Dear colleague,

A (001) cubic film held at an equal in-plane strain $e$ along both in-plane cube axes, with its top surface free, acquires the uniaxial magnetoelastic energy density
\begin{equation}
 f_{\mathrm{strain}}(\theta)=K_{\mathrm{me}}\sin^2\theta ,\qquad
 K_{\mathrm{me}}=B_1 e\left(1+\frac{2c_{12}}{c_{11}}\right),
 \label{eq:result}
\end{equation}
where $\theta$ is the angle between the magnetisation and the film normal. A positive $K_{\mathrm{me}}$ favours the normal. The derivation below keeps every term of the energy, so that you can see which part of the anisotropy responds to strain and which part does not.

\section*{Premises and conventions}

The axes 1, 2, 3 are the cube axes, with 3 along the film normal. The magnetisation is uniform, of fixed magnitude, and has direction cosines
\begin{equation}
 \alpha_1=\sin\theta\cos\varphi,\quad
 \alpha_2=\sin\theta\sin\varphi,\quad
 \alpha_3=\cos\theta .
 \label{eq:cosines}
\end{equation}
Strains are infinitesimal, and $\varepsilon_{ij}$ denotes tensor components, so each shear $\varepsilon_{13}$ is half the engineering shear. Positive strain means extension. The energy density is $f=f_{\mathrm{el}}+f_{\mathrm{me}}$, with the cubic elastic energy
\begin{eqnarray}
 f_{\mathrm{el}}&=&\frac{c_{11}}{2}\left(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2\right)
 +c_{12}\left(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11}\right)\nonumber\\
 &&+\,2c_{44}\left(\varepsilon_{12}^2+\varepsilon_{23}^2+\varepsilon_{13}^2\right)
 \label{eq:fel}
\end{eqnarray}
and the magnetoelastic energy, linear in strain and quadratic in the direction cosines,
\begin{eqnarray}
 f_{\mathrm{me}}&=&B_1\left(\alpha_1^2\varepsilon_{11}+\alpha_2^2\varepsilon_{22}+\alpha_3^2\varepsilon_{33}\right)\nonumber\\
 &&+\,2B_2\left(\alpha_1\alpha_2\varepsilon_{12}+\alpha_2\alpha_3\varepsilon_{23}+\alpha_1\alpha_3\varepsilon_{13}\right).
 \label{eq:fme}
\end{eqnarray}
Zero strain is the lattice that minimises $f_{\mathrm{el}}$ alone. The elastic constants satisfy the cubic stability conditions $c_{11}-c_{12}>0$, $c_{11}+2c_{12}>0$ and $c_{44}>0$. Since $3c_{11}=2(c_{11}-c_{12})+(c_{11}+2c_{12})$, they also give $c_{11}>0$.

The film is laterally uniform, and the substrate fixes its in-plane lattice. Magnetostatic energy with its surface tractions, interface anisotropy and strain-independent crystal anisotropy are left out of $f$.

\section*{What the substrate fixes and what the film chooses}

With the film bonded at $z=0$, the displacement compatible with these premises is
\begin{equation}
 u_1=e x+w_1(z),\qquad u_2=e y+w_2(z),\qquad u_3=w_3(z),
 \label{eq:disp}
\end{equation}
where all three $w_i$ vanish at $z=0$. Differentiation gives
\begin{equation}
 \varepsilon_{11}=\varepsilon_{22}=e,\quad \varepsilon_{12}=0,\quad
 \varepsilon_{33}=w_3',\quad \varepsilon_{13}=\frac{w_1'}{2},\quad \varepsilon_{23}=\frac{w_2'}{2}.
 \label{eq:strains}
\end{equation}
The energy per area is the integral of $f$ over the thickness, and $f$ contains the functions $w_i$ through their slopes. Because the top surface is free, the values $w_i$ there are unconstrained, and the slopes can be chosen independently at each depth. Minimising the energy therefore means minimising $f$ at each depth with respect to $\varepsilon_{33}$, $\varepsilon_{13}$ and $\varepsilon_{23}$. These conditions are $\sigma_{33}=\sigma_{13}=\sigma_{23}=0$: the stress-free condition at the top surface holds throughout the film.

Inserting the strains (\ref{eq:strains}) into the energy and using $\alpha_1^2+\alpha_2^2=\sin^2\theta$ gives
\begin{eqnarray}
 f&=&(c_{11}+c_{12})e^2+B_1e\sin^2\theta
 +\frac{c_{11}}{2}\varepsilon_{33}^2+\left(2c_{12}e+B_1\alpha_3^2\right)\varepsilon_{33}\nonumber\\
 &&+\,2c_{44}\left(\varepsilon_{13}^2+\varepsilon_{23}^2\right)
 +2B_2\alpha_3\left(\alpha_1\varepsilon_{13}+\alpha_2\varepsilon_{23}\right).
 \label{eq:finserted}
\end{eqnarray}

\section*{Relaxing the free strains}

The derivative with respect to the normal strain must vanish:
\begin{equation}
 \sigma_{33}=\frac{\partial f}{\partial\varepsilon_{33}}
 =c_{11}\varepsilon_{33}+2c_{12}e+B_1\alpha_3^2=0 ,
\end{equation}
so that
\begin{equation}
 \varepsilon_{33}=-\frac{2c_{12}}{c_{11}}e-\frac{B_1}{c_{11}}\cos^2\theta .
 \label{eq:e33}
\end{equation}
The first term is the Poisson response to the substrate. The second is magnetostriction along the normal. The two shear conditions give
\begin{equation}
 \varepsilon_{13}=-\frac{B_2}{2c_{44}}\alpha_1\alpha_3,\qquad
 \varepsilon_{23}=-\frac{B_2}{2c_{44}}\alpha_2\alpha_3 .
 \label{eq:shears}
\end{equation}
Since $c_{11}>0$ and $c_{44}>0$, $f$ is a convex quadratic function of these three strains, and the stationary point is its minimum.

A quadratic form $\frac12 a x^2+bx$ with $a>0$ has the minimum $-b^2/(2a)$. For the normal strain, $a=c_{11}$ and $b=2c_{12}e+B_1\cos^2\theta$, which contributes
\begin{equation}
 -\frac{\left(2c_{12}e+B_1\cos^2\theta\right)^2}{2c_{11}}
 =-\frac{2c_{12}^2}{c_{11}}e^2-\frac{2c_{12}}{c_{11}}B_1e\cos^2\theta
 -\frac{B_1^2}{2c_{11}}\cos^4\theta .
 \label{eq:square}
\end{equation}
For the shears, $a=4c_{44}$, and $b$ equals $2B_2\alpha_1\alpha_3$ and $2B_2\alpha_2\alpha_3$ in turn. Their sum is
\begin{equation}
 -\frac{B_2^2}{2c_{44}}\alpha_3^2\left(\alpha_1^2+\alpha_2^2\right)
 =-\frac{B_2^2}{2c_{44}}\sin^2\theta\cos^2\theta .
\end{equation}

\section*{The uniaxial term}

The terms that contain both $e$ and $\theta$ are $B_1e\sin^2\theta$ from the clamped in-plane strains and the middle term of (\ref{eq:square}) from the relaxed normal strain. With $\cos^2\theta=1-\sin^2\theta$ they combine to
\begin{equation}
 B_1e\sin^2\theta-\frac{2c_{12}}{c_{11}}B_1e\cos^2\theta
 =-\frac{2c_{12}}{c_{11}}B_1e
 +B_1e\left(1+\frac{2c_{12}}{c_{11}}\right)\sin^2\theta .
 \label{eq:combine}
\end{equation}
The complete relaxed energy density is therefore
\begin{equation}
 f_{\min}(\theta)=f_0(e)+K_{\mathrm{me}}\sin^2\theta
 -\frac{B_1^2}{2c_{11}}\cos^4\theta
 -\frac{B_2^2}{2c_{44}}\sin^2\theta\cos^2\theta ,
 \label{eq:full}
\end{equation}
with
\begin{equation}
 f_0(e)=\left(c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}}\right)e^2-\frac{2c_{12}}{c_{11}}B_1e
\end{equation}
and $K_{\mathrm{me}}$ as in (\ref{eq:result}). This proves the result: within the stated energy, the whole strain-dependent part of the anisotropy is $K_{\mathrm{me}}\sin^2\theta$. The last two terms of (\ref{eq:full}) do not contain $e$; they are present at $e=0$ as well and drop out when you compare two films that differ in strain alone.

The factor in brackets in (\ref{eq:result}) equals $(c_{11}+2c_{12})/c_{11}$, which is positive by the stability conditions. The sign of $K_{\mathrm{me}}$ is thus the sign of $B_1e$: for $B_1>0$, in-plane tension favours the normal and in-plane compression favours the plane.

The energy needed to turn the magnetisation from the normal into the plane follows from (\ref{eq:full}):
\begin{equation}
 \Delta f=f_{\min}(\pi/2)-f_{\min}(0)=K_{\mathrm{me}}+\frac{B_1^2}{2c_{11}} .
 \label{eq:delta}
\end{equation}
The constant $B_2$ cancels here, because its term vanishes at both end points.

\section*{The zero of strain}

If you write the first line of (\ref{eq:fme}) with $\alpha_i^2-\frac13$ in place of $\alpha_i^2$, the zero of strain is a different lattice. In (\ref{eq:square}), $\cos^2\theta$ is then replaced by $\cos^2\theta-\frac13$. The product of $e$ and $\cos^2\theta$ keeps its coefficient, and so does $B_1e\sin^2\theta$, so the formula for $K_{\mathrm{me}}$ is unchanged. The second term of (\ref{eq:delta}) becomes
\begin{equation}
 \frac{B_1^2}{2c_{11}}\left[\left(\frac23\right)^2-\left(\frac13\right)^2\right]=\frac{B_1^2}{6c_{11}} .
 \label{eq:third}
\end{equation}
A value of $e$ must therefore be quoted with its reference lattice when terms of order $B_1^2/c_{11}$ are kept. Below I use the reference lattice of (\ref{eq:fel}) and (\ref{eq:fme}).

\section*{The same result in terms of film stress}

If you know the film stress and the magnetostriction constant, you can bypass $B_1$ and $e$. With $B_1=B_2=0$, the normal strain is $-2c_{12}e/c_{11}$ and the equal biaxial stress in the plane is
\begin{equation}
 \sigma=(c_{11}+c_{12})e+c_{12}\varepsilon_{33}
 =\frac{(c_{11}-c_{12})(c_{11}+2c_{12})}{c_{11}}\,e .
 \label{eq:stress}
\end{equation}

Next take a free crystal of the same material, magnetised along [001]. Setting the derivatives of $f$ with respect to the three normal strains to zero gives
\begin{equation}
 (c_{11}-c_{12})\varepsilon_{ii}+c_{12}\,t+B_1\alpha_i^2=0,\qquad
 t=\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33},
 \label{eq:free}
\end{equation}
without summation over $i$. Subtracting the mean of the three equations from the one for $i=3$, with $\alpha_3=1$, removes the term $c_{12}t$ and leaves
\begin{equation}
 \lambda_{100}=\varepsilon_{33}-\frac{t}{3}=-\frac{2B_1}{3(c_{11}-c_{12})} .
 \label{eq:lambda}
\end{equation}
Here $\lambda_{100}$ is defined as the strain along the magnetisation relative to the cubic lattice of equal volume. Solving (\ref{eq:lambda}) for $B_1$, inserting it into (\ref{eq:result}) and using (\ref{eq:stress}) gives
\begin{equation}
 K_{\mathrm{me}}=-\frac32\lambda_{100}(c_{11}-c_{12})\frac{c_{11}+2c_{12}}{c_{11}}\,e
 =-\frac32\lambda_{100}\,\sigma .
 \label{eq:Kstress}
\end{equation}
A negative $\lambda_{100}$ together with tensile stress thus favours the normal, in agreement with the sign rule for $B_1e$.

\section*{Illustration: a Ni film on Cu(001)}

Copper enters this model as the clamp that sets $e$, so the elastic constants required are those of the film. For Ni, the compiled room-temperature values listed by Blaschke are $c_{11}=$ 248.1~GPa and $c_{12}=$ 154.9~GPa. I assume a magnetoelastic constant $B_1=$ 8~MPa and a tensile in-plane strain $e=$ 1\%. The energies that follow belong to this model film. Note that 1~MPa equals 1~MJ\,m$^{-3}$.

The elastic factor $1+2c_{12}/c_{11}$ is 2.25. According to the first term of (\ref{eq:e33}), the film contracts along its normal by 1.25\%. Equation (\ref{eq:result}) then gives
\begin{equation}
 K_{\mathrm{me}}=0.180\ \mathrm{MJ\,m^{-3}} .
\end{equation}
The sign is positive, so this contribution favours magnetisation along the normal. The strain-independent term $B_1^2/(2c_{11})$ in (\ref{eq:delta}) amounts to 129~J\,m$^{-3}$, which is less than one thousandth of $K_{\mathrm{me}}$. For this film, the magnetoelastic energy of turning the magnetisation into the plane is thus given by $K_{\mathrm{me}}$ to better than one part in a thousand.

The full turning energy $\Delta f$ of (\ref{eq:delta}) is compared with $K_{\mathrm{me}}$ alone in the figure, as a function of tensile strain $e$, with the Ni elastic constants and $B_1=$ 8~MPa held fixed. The two curves merge at large strain, while towards small strain $\Delta f$ levels off at the strain-independent term $B_1^2/(2c_{11})$. The two contributions are equal at $e=$ 7.2 × 10⁻⁴\%, far below the strain of the model film.

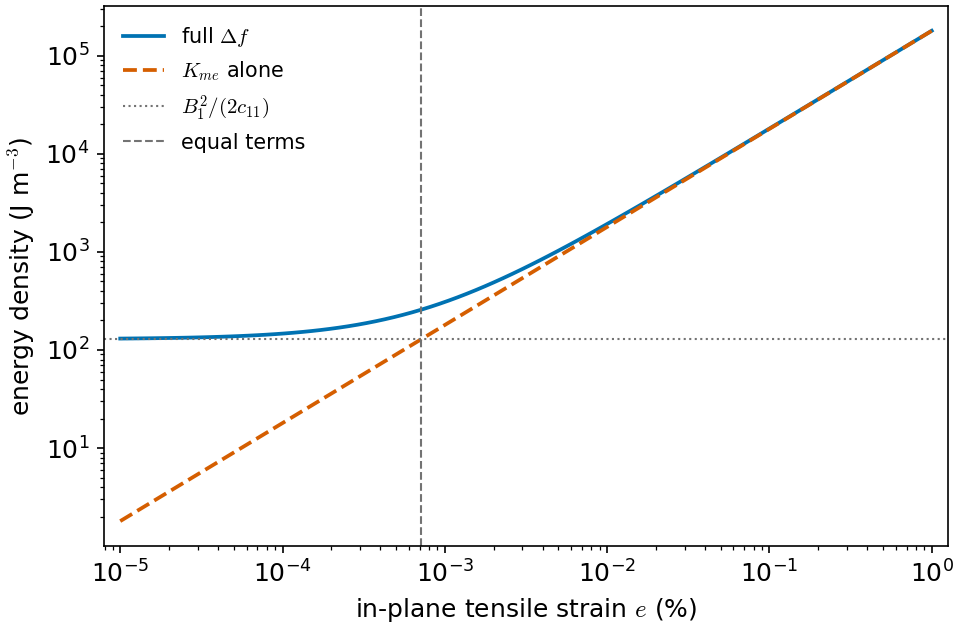

With best regards